Dear colleague,

The cluster-correlation expansion writes the coherence of a donor electron as a product of factors, one for each cluster of bath nuclei. For pure dephasing and an uncorrelated initial bath, the factor of a cluster that splits into non-interacting parts equals 1 wherever it is defined. The expansion truncated at clusters of $M$ spins is then exact if no connected component of the bath has more than $M$ spins, and for non-interacting $^{29}$Si nuclei it is exact at $M=1$. I will show you this in closed form for three nuclei, the smallest bath that can contain an interacting pair and still split into two parts, and then prove it for any number.

\paragraph{Premises and definitions.}
I treat the electron as a two-level system with states $|\pm\rangle$, $S_z=\pm\frac12$, in the frame rotating at its Larmor frequency. Hamiltonians are divided by $\hbar$, so couplings are angular frequencies. Pure dephasing means that the Hamiltonian commutes with $S_z$. For $N$ nuclei I take
\begin{equation}
H=|+\rangle\langle+|\otimes H_+ + |-\rangle\langle-|\otimes H_-,\qquad
H_\pm=\sum_i h_i^\pm+\sum_{i<j}v_{ij}^\pm ,
\label{eq:H}
\end{equation}
where $h_i^\pm$ acts on nucleus $i$, $v_{ij}^\pm$ acts on nuclei $i$ and $j$, and neither depends on time. Two nuclei share a \emph{bond} if $v_{ij}^+$ or $v_{ij}^-$ is non-zero, so a coupling present in just one electron state counts too. A set of nuclei is \emph{connected} if any two members are linked by a path of bonds inside the set. Otherwise it \emph{splits} into two non-empty parts with no bond between them. The \emph{components} of the bath are its maximal connected sets.

The electron starts in $(|+\rangle+|-\rangle)/\sqrt2$, uncorrelated with the bath, and the bath starts in a product state $\rho=\rho_1\otimes\dots\otimes\rho_N$. Let $U_\pm$ be the bath propagator on the branch where the electron starts in $|\pm\rangle$. For free evolution (F) over a time $t$, and for a Hahn echo (E) with an ideal instantaneous $\pi$ pulse at $\tau=t/2$,
\begin{equation}
U_\pm^{\rm F}=e^{-iH_\pm t},\qquad
U_\pm^{\rm E}=e^{-iH_\mp\tau}e^{-iH_\pm\tau}.
\end{equation}
The coherence is the element of the electron density matrix between the two branches, divided by its initial value:
\begin{equation}
L(t)={\rm Tr}\,[\rho\,U_-^\dagger U_+].
\label{eq:L}
\end{equation}

A \emph{cluster} $C$ is any non-empty set of nuclei. Its coherence $L_C$ is Eq.~(\ref{eq:L}) evaluated with the reduced initial state of $C$ and with those terms of Eq.~(\ref{eq:H}) whose indices all lie in $C$. The irreducible factors $\tilde L_C$ and the truncation $L^{(M)}$ are defined by
\begin{equation}
L_C=\prod_{D\subseteq C}\tilde L_D,\qquad
L^{(M)}=\prod_{|C|\le M}\tilde L_C ,
\label{eq:cce}
\end{equation}
where $|C|$ is the number of nuclei in $C$. Solving the first relation in order of increasing size gives
\begin{equation}
\tilde L_i=L_i,\qquad
\tilde L_{ij}=\frac{L_{ij}}{L_iL_j},\qquad
\tilde L_{123}=\frac{L_{123}L_1L_2L_3}{L_{12}L_{13}L_{23}},
\label{eq:low}
\end{equation}
and $L^{(N)}=L$ by construction.

These divisions need non-zero denominators. I call a time \emph{regular} if no $L_C$ vanishes there; all factors are then finite and non-zero. Each $L_C$ is a finite sum of exponentials in $t$ with $L_C(0)=1$, so its zeros are isolated, and so are the irregular times. I call a truncation \emph{exact} if $L^{(M)}=L$ at every regular time.

\paragraph{Three nuclei.}
I model each $^{29}$Si nucleus as a spin $\frac12$ with Larmor frequency $\omega$ and longitudinal hyperfine coupling $A_iS_zI_i^z$. All three are unpolarised, so $\rho$ is the unit matrix divided by 8. The model Hamiltonians are
\begin{equation}
H_\pm=\sum_{i=1}^3\Big(\omega\pm\frac{A_i}{2}\Big)I_i^z
+b\,\big(I_1^xI_2^x+I_1^yI_2^y-2I_1^zI_2^z\big)+J\,I_2^zI_3^z .
\label{eq:model}
\end{equation}
The bond $b$ has the secular dipolar form and lets nuclei 1 and 2 exchange their spin projections. The bond $J$ is taken to be purely longitudinal. Switching them on in turn gives three cases:
\begin{itemize}
\item I: $b=J=0$, with components $\{1\}$, $\{2\}$, $\{3\}$;
\item II: $b\ne0$, $J=0$, with components $\{1,2\}$, $\{3\}$;
\item III: $b\ne0$, $J\ne0$, with the single component $\{1,2,3\}$.
\end{itemize}
I solve for general $b$ and $J$, so that no factorisation is put in by hand.

Take first the clusters that do not contain both 1 and 2. Their Hamiltonians are diagonal in the basis of the $I_i^z$. In free evolution $U_-^\dagger U_+=\exp(-it\sum_{i\in C}A_iI_i^z)$, because the terms with $\omega$ and $J$ are the same on both branches and cancel. In the echo $U_+=U_-$, because diagonal matrices commute. Hence
\begin{equation}
L_i^{\rm F}=\cos\frac{A_it}{2},\qquad L_i^{\rm E}=1,\qquad
L_{13}=L_1L_3,\qquad L_{23}=L_2L_3 ,
\label{eq:easy}
\end{equation}
where the last two relations hold for both sequences.

For the full bath, $m=I_3^z=\pm\frac12$ and $\mu=I_1^z+I_2^z=0,\pm1$ are conserved on both branches. The eight states fall into four blocks of dimension one, with $\mu=\pm1$, and two blocks of dimension two, with $\mu=0$. Define
\begin{equation}
a=\frac{A_1+A_2}{2},\qquad \delta=\frac{A_1-A_2}{2}.
\end{equation}
In a block of dimension one, $H_+-H_-=\mu a+mA_3$. Such a block contributes $e^{-i(\mu a+mA_3)t}$ to the trace of $U_-^\dagger U_+$ in free evolution, and 1 in the echo. In a block of dimension two I use Pauli matrices with $\sigma_z=+1$ for $|\!\uparrow_1\downarrow_2\rangle$ and $\sigma_z=-1$ for $|\!\downarrow_1\uparrow_2\rangle$. Then
\begin{equation}
H_\pm=\Big(\omega\pm\frac{A_3}{2}\Big)m+\frac b2+\frac12\,\mathbf w_\pm\cdot\boldsymbol\sigma,\qquad
\mathbf w_\pm=(b,\;0,\;\pm\delta-Jm).
\label{eq:block}
\end{equation}
The scalar terms give a phase $e^{-imA_3t}$ in free evolution and cancel in the echo. The last term rotates the two-level system about an axis that depends on the electron state.

\paragraph{The traces over two rotations.}
Over a duration $\theta$ the rotations are $R_\pm=c_\pm-is_\pm\mathbf n_\pm\cdot\boldsymbol\sigma$. Here $\mathbf n_\pm$ is the unit vector along $\mathbf w_\pm$, and $c_\pm$ and $s_\pm$ are the cosine and sine of $|\mathbf w_\pm|\theta/2$. Free evolution, with $\theta=t$, needs
\begin{equation}
\tfrac12{\rm Tr}\,[R_-^\dagger R_+]=c_+c_-+s_+s_-\,\mathbf n_+\cdot\mathbf n_- .
\label{eq:trF}
\end{equation}
For the echo, with $\theta=\tau$, the product rule of the Pauli matrices gives $R_\mp R_\pm=q_0-i(\mathbf p\pm\mathbf q)\cdot\boldsymbol\sigma$, where
\begin{equation}
q_0=c_+c_--s_+s_-\,\mathbf n_+\cdot\mathbf n_-,\quad
\mathbf p=c_-s_+\mathbf n_++c_+s_-\mathbf n_-,\quad
\mathbf q=s_+s_-\,\mathbf n_-\times\mathbf n_+ .
\end{equation}
The vectors $\mathbf p$ and $\mathbf q$ are orthogonal, so unitarity requires $q_0^2+|\mathbf p|^2+|\mathbf q|^2=1$. Therefore
\begin{equation}
\tfrac12{\rm Tr}\,[(R_+R_-)^\dagger R_-R_+]=q_0^2+|\mathbf p|^2-|\mathbf q|^2
=1-2s_+^2s_-^2\,|\mathbf n_+\times\mathbf n_-|^2 .
\label{eq:trE}
\end{equation}

For $m=\frac12$ the vectors of Eq.~(\ref{eq:block}) have lengths
\begin{equation}
\Omega_\pm=\sqrt{b^2+(\delta\mp J/2)^2},
\end{equation}
and for $m=-\frac12$ the two lengths are exchanged. For either $m$, $\mathbf w_+\cdot\mathbf w_-=b^2-\delta^2+J^2/4$ and $|\mathbf w_+\times\mathbf w_-|=2|b\delta|$. Both traces are thus independent of $m$. Adding the six blocks and dividing by 8 gives the full solution:
\begin{equation}
L_{123}^{\rm F}=\tfrac12\cos\frac{A_3t}{2}\,\big[\cos at+G\big],
\label{eq:fullF}
\end{equation}
\begin{equation}
G=\cos\frac{\Omega_+t}{2}\cos\frac{\Omega_-t}{2}
+\frac{b^2-\delta^2+J^2/4}{\Omega_+\Omega_-}\sin\frac{\Omega_+t}{2}\sin\frac{\Omega_-t}{2},
\end{equation}
\begin{equation}
L_{123}^{\rm E}=1-\frac{4b^2\delta^2}{\Omega_+^2\Omega_-^2}\sin^2\frac{\Omega_+\tau}{2}\sin^2\frac{\Omega_-\tau}{2}.
\label{eq:fullE}
\end{equation}
If a length vanishes, the quotients are read as limits. Setting $A_3=J=0$ removes nucleus 3 from the signal and yields the remaining cluster. With $\Omega=\sqrt{b^2+\delta^2}$,
\begin{equation}
L_{12}^{\rm F}=\tfrac12\big[\cos at+G_0\big],\qquad
G_0=1-\frac{2\delta^2}{\Omega^2}\sin^2\frac{\Omega t}{2},
\label{eq:pairF}
\end{equation}
\begin{equation}
L_{12}^{\rm E}=1-\frac{4b^2\delta^2}{\Omega^4}\sin^4\frac{\Omega\tau}{2}.
\label{eq:pairE}
\end{equation}

\paragraph{The irreducible factors of the model.}
Equations~(\ref{eq:low}) and (\ref{eq:easy}) give $\tilde L_{13}=\tilde L_{23}=1$ and $\tilde L_{123}=L_{123}/(L_{12}L_3)$. The factors still to be examined are
\begin{equation}
\tilde L_{12}^{\rm F}=\frac{\cos at+G_0}{2\cos(A_1t/2)\cos(A_2t/2)},\qquad
\tilde L_{123}^{\rm F}=\frac{\cos at+G}{\cos at+G_0},
\label{eq:factors}
\end{equation}
together with $\tilde L_{12}^{\rm E}=L_{12}^{\rm E}$ and $\tilde L_{123}^{\rm E}=L_{123}^{\rm E}/L_{12}^{\rm E}$.

Cut the bond $J$. Then $\Omega_\pm=\Omega$, so $G=G_0$ and $L_{123}^{\rm E}=L_{12}^{\rm E}$. The triple factor is 1 for both sequences and for any strength of $b$, and case II is exact at $M=2$.

Cut the bond $b$ instead. Then $G=G_0=\cos\delta t$ by the addition theorem, and
\begin{equation}
\tfrac12(\cos at+\cos\delta t)=\cos\frac{A_1t}{2}\cos\frac{A_2t}{2}.
\end{equation}
Both factors in Eq.~(\ref{eq:factors}) become 1, as do both echo factors. In particular case I is exact at $M=1$, with $L^{\rm F}=\prod_i\cos(A_it/2)$ and $L^{\rm E}=1$.

Now keep both bonds. Insert $\sin^2(x\tau/2)/x^2=(\tau^2/4)[1-x^2\tau^2/12+O(\tau^4)]$ and $\Omega_+^2+\Omega_-^2=2\Omega^2+J^2/2$ in Eqs.~(\ref{eq:fullE}) and (\ref{eq:pairE}). The result is
\begin{equation}
\tilde L_{12}^{\rm E}=1-\frac{b^2\delta^2\tau^4}{4}+O(\tau^6),\qquad
\tilde L_{123}^{\rm E}=1+\frac{b^2\delta^2J^2\tau^6}{96}+O(\tau^8).
\label{eq:short}
\end{equation}
The leading departure of the triple factor from 1 contains both bonds needed to connect the triple. For $\delta\ne0$ the echo is therefore not exact at $M=1$ in case II, and not exact at $M=2$ in case III.

\paragraph{Numbers.}
I take as assumed parameters of the model $A_1/2\pi=1000$~Hz, $A_2/2\pi=600$~Hz and $A_3/2\pi=400$~Hz, with $b/2\pi=150$~Hz and $J/2\pi=200$~Hz where these bonds are present. The numbers in this section belong to this three-spin model; $\omega$ has dropped out of them. The pair frequency is $\Omega/2\pi=250$~Hz. In case III, $\Omega_+/2\pi=180$~Hz and $\Omega_-/2\pi=335$~Hz.

For free evolution over $t=1.8$~ms the single-spin factors are $L_1=0.8090$, $L_2=-0.9686$ and $L_3=-0.6374$ in all three cases. The table gives the other factors and the truncations from the closed forms. Its last row comes from Eq.~(\ref{eq:L}) with the exponentials of the $8\times8$ matrices of Eq.~(\ref{eq:model}), without any use of clusters.
\begin{center}
\begin{tabular}{lccc}
\hline
 & I & II & III\\
\hline
Largest component & 1 & 2 & 3\\
$\tilde L_{12}$ & 1 & $0.7519$ & $0.7519$\\
$\tilde L_{13}$, $\tilde L_{23}$ & 1 & 1 & 1\\
$\tilde L_{123}$ & 1 & 1 & $1.0162$\\
$L^{(1)}$ & $0.4995$ & $0.4995$ & $0.4995$\\
$L^{(2)}$ & $0.4995$ & $0.3756$ & $0.3756$\\
$L^{(3)}$ & $0.4995$ & $0.3756$ & $0.3817$\\
$L$, direct & $0.4995$ & $0.3756$ & $0.3817$\\
\hline
\end{tabular}
\end{center}
In each column you can see the truncation reach the direct value when $M$ reaches the size of the largest component.

For the echo, take the first minimum of Eq.~(\ref{eq:pairE}), at $\tau=\pi/\Omega$ or $t=4$~ms. Truncation at $M=1$ gives 1 in every case, which is the full answer in case I. Truncation at $M=2$ gives $0.0784$ in cases II and III alike, since $J$ enters no pair factor. That is the full answer in case II. In case III the full answer is $0.4036$, and the triple factor is $5.15$. An irreducible factor can thus exceed 1, although the coherences from which it is formed cannot do so in modulus.

The plot below shows the three truncations of the echo in case III against $t=2\tau$, with $b/2\pi=150$ Hz, $J/2\pi=200$ Hz and the same $A_i$; the vertical line marks $t=4$ ms. The curves for $M=1$, $2$ and $3$ are also the full answers in cases I, II and III respectively, so each bond that enlarges the largest component calls for one more order. You can see the pair truncation follow the full echo of case III at short times, as Eq.~(\ref{eq:short}) requires, and then depart from it in both directions.

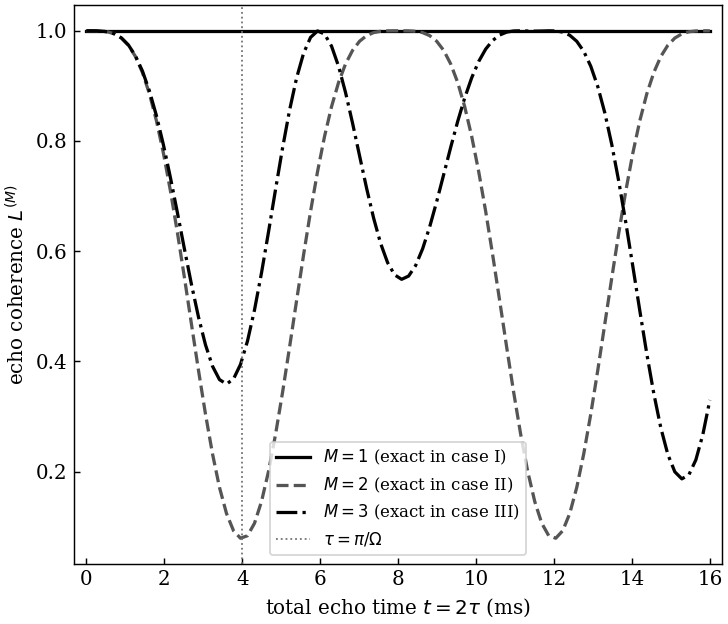

\paragraph{The general statement.}
Return to Eq.~(\ref{eq:H}) with any $N$ and any product state. The claim is that $\tilde L_C=1$ at every regular time for every cluster $C$ that splits.

Let $C$ consist of parts $P$ and $Q$ with no bond between them. On both branches the Hamiltonian of $C$ is the sum of one acting on $P$ and one acting on $Q$. These commute, so each exponential is a tensor product. For any sequence of ideal $\pi$ pulses the propagators are products of such exponentials, whence $U_\pm^C=U_\pm^P\otimes U_\pm^Q$. The initial state is $\rho_P\otimes\rho_Q$, and the trace of a tensor product is the product of the traces. Thus
\begin{equation}
L_C=L_PL_Q .
\label{eq:split}
\end{equation}

Now use induction on $|C|$. A subcluster of $C$ lies in $P$, lies in $Q$, or meets both. By Eq.~(\ref{eq:cce}) the factors of the first kind multiply to $L_P$ and those of the second kind to $L_Q$. A subcluster $D$ of the third kind itself splits, into $D\cap P$ and $D\cap Q$. If it is smaller than $C$, its factor is 1 by the induction hypothesis. For $|C|=2$ there is no such smaller subcluster, which starts the induction. What remains of Eq.~(\ref{eq:cce}) is
\begin{equation}
L_C=L_PL_Q\,\tilde L_C .
\end{equation}
At a regular time $L_PL_Q\ne0$, and comparison with Eq.~(\ref{eq:split}) gives $\tilde L_C=1$.

The factors omitted from $L^{(M)}$ are those with $|C|>M$, and the ones that split can now be dropped:
\begin{equation}
L=L^{(M)}\prod_{\substack{C\ {\rm connected}\\ |C|>M}}\tilde L_C .
\label{eq:theorem}
\end{equation}
A connected cluster lies within one component. If every component has at most $M$ spins, the product is empty and the truncation is exact. This is the connected-cluster theorem. It rests on pure dephasing, a product initial state and ideal pulses, and it places no condition on the strength of the couplings or on the polarisation of the individual nuclei.

Compare this with the model. The theorem requires $\tilde L_{13}=1$ in all three cases, even in case III, where the path from 1 to 3 runs through a nucleus outside the cluster. It requires $\tilde L_{123}=1$ when either bond is cut, and $\tilde L_{12}=1$ when $b$ is cut. The closed forms satisfy each requirement, and Eq.~(\ref{eq:short}) shows that the bound on $M$ cannot be lowered in general. The converse of the theorem is false: for $J\ne0$ the pair $\{2,3\}$ is connected and yet $\tilde L_{23}=1$. With $b=0$ and $J\ne0$ the model is exact at $M=1$ although it has a component of two spins. Nor may you delete a bond because its pair factor is 1, since the same bond $J$ changes the triple factor in case III.

\paragraph{Irregular times.}
In case II, $L_1^{\rm F}$ first vanishes at $t_0=\pi/A_1=0.500$~ms, where Eq.~(\ref{eq:pairF}) gives $L_{12}^{\rm F}=0.00177$. The factor of the connected pair $\{1,2\}$ has a pole there. The factor of the split pair $\{1,3\}$ takes the form $0/0$, with limit 1. The product $L^{(2)}=L_{12}L_3$ stays finite once the common factors are cancelled. In general, an exact truncation agrees with the continuous function $L$ on both sides of an irregular time, so its limit at that time is $L$.

\paragraph{A correlated initial state.}
To see that the product state is needed, take nuclei 1 and 2 alone, with no bond. Let them start in a mixture of the states $|m_1m_2\rangle$, $m_i=\pm\frac12$, with weights $(1+4\kappa m_1m_2)/4$ and $|\kappa|\le1$. Each nucleus is still unpolarised, so $L_1$ and $L_2$ are unchanged. Each state of the mixture contributes $e^{-iA_1m_1t}e^{-iA_2m_2t}$ to free evolution, and the weighted sum is
\begin{equation}
L_{12}^{\rm F}=\cos\frac{A_1t}{2}\cos\frac{A_2t}{2}-\kappa\sin\frac{A_1t}{2}\sin\frac{A_2t}{2},\qquad
\tilde L_{12}^{\rm F}=1-\kappa\tan\frac{A_1t}{2}\tan\frac{A_2t}{2}.
\end{equation}
For an assumed $\kappa=0.5$ and the couplings and time of the table, this factor is $1.0933$, although the nuclei do not interact. The theorem still holds for each product state in the mixture, and $L$ is linear in $\rho$. You therefore recover the full result at $M=1$ by expanding for each product state first and averaging afterwards.

\paragraph{Non-interacting nuclei around the donor.}
Finally, extend case I to $N$ unpolarised, uncorrelated spins $\frac12$ without bonds, and allow each a transverse hyperfine coupling $B_i$:
\begin{equation}
h_i^\pm=\Big(\omega\pm\frac{A_i}{2}\Big)I_i^z\pm\frac{B_i}{2}I_i^x,\qquad
\omega_{i\pm}=\sqrt{\Big(\omega\pm\frac{A_i}{2}\Big)^2+\frac{B_i^2}{4}} .
\end{equation}
Every component is a single nucleus, so Eq.~(\ref{eq:theorem}) gives $L=L^{(1)}=\prod_iL_i$. Each $L_i$ follows from Eq.~(\ref{eq:trF}) or (\ref{eq:trE}) with $\mathbf w_\pm=(\pm B_i/2,\,0,\,\omega\pm A_i/2)$. These vectors have lengths $\omega_{i\pm}$, scalar product $\omega^2-(A_i^2+B_i^2)/4$ and a vector product of modulus $|\omega B_i|$. Hence
\begin{equation}
L^{\rm F}=\prod_{i=1}^N\Big[\cos\frac{\omega_{i+}t}{2}\cos\frac{\omega_{i-}t}{2}
+\frac{\omega^2-(A_i^2+B_i^2)/4}{\omega_{i+}\omega_{i-}}\sin\frac{\omega_{i+}t}{2}\sin\frac{\omega_{i-}t}{2}\Big],
\end{equation}
\begin{equation}
L^{\rm E}=\prod_{i=1}^N\Big[1-\frac{2\omega^2B_i^2}{\omega_{i+}^2\omega_{i-}^2}\sin^2\frac{\omega_{i+}\tau}{2}\sin^2\frac{\omega_{i-}\tau}{2}\Big].
\end{equation}
For $B_i=0$ these reduce to the product of cosines and the undiminished echo of case I. For any $A_i$ and $B_i$, the $N$ single-spin factors give you the whole coherence of this bath, and the factors of the other $2^N-1-N$ clusters all equal 1.